# Reading an extrapolation map

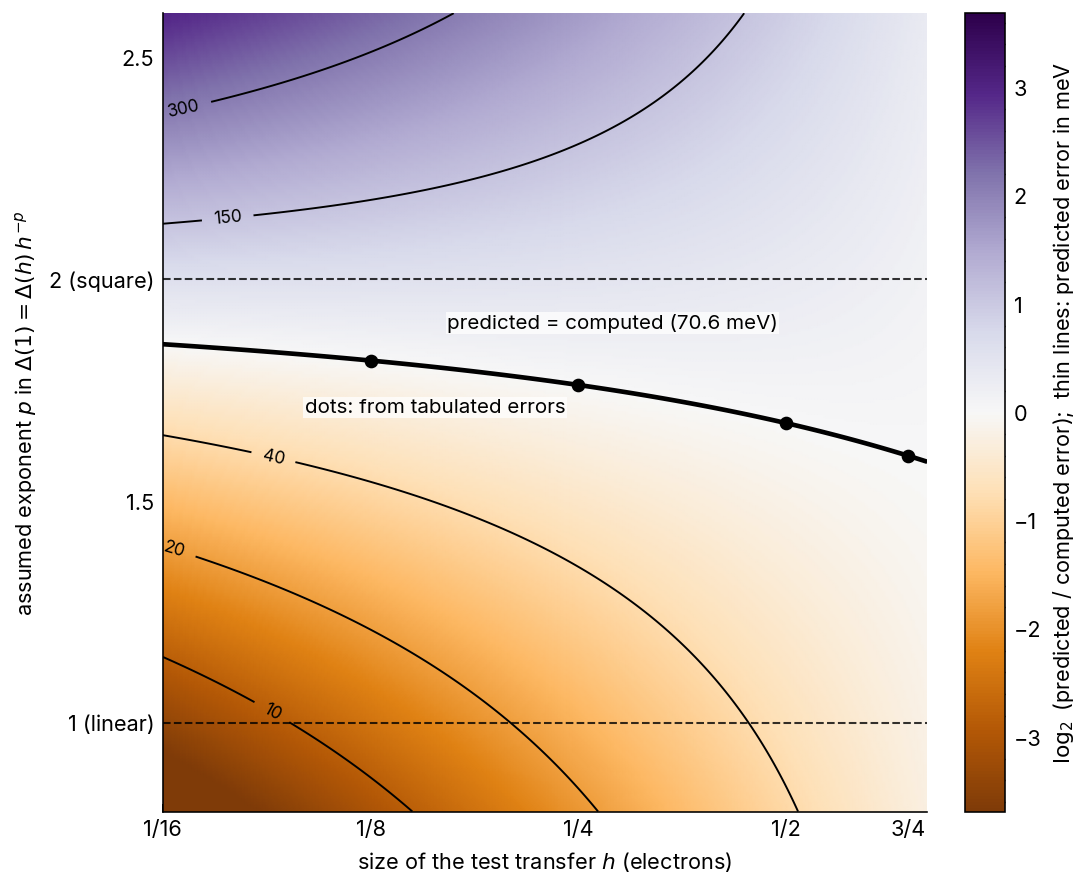

The map tests a shortcut: compute an error for a small step, then scale it up. Here, $h$ electrons move from 4s to 3d in a density-functional model of an iron atom. $\Delta(h)$ is the energy error from keeping the argon core frozen in its starting form. The shortcut predicts the error for one whole electron as $\Delta(h)\,h^{-p}$.

**1. Pick a setting.** Each point is one choice of $h$ and $p$. Colour gives the outcome: orange predicts too little, purple too much, and one unit on the colour bar is a factor of two. The thick curve marks exact hits.

**2. Find the law.** Follow the lower dashed line leftwards from 1/4 to 1/8, the smallest step computed; the map beyond is extrapolated. The orange deepens by almost one unit: halving $h$ almost halves the prediction, here $\Delta(h)/h$. So $\Delta$ grows almost as $h^2$. The relaxed core sits at an energy minimum, which removes the linear term.

**3. Test its reach.** Now follow the upper dashed line leftwards to 1/8. The purple deepens: smaller steps worsen this prediction, although they obey the square law better. Higher-order terms slow the error's growth towards a whole electron, and a tiny step barely senses them.

Use small $h$ to identify the law, and larger $h$ to predict the full step.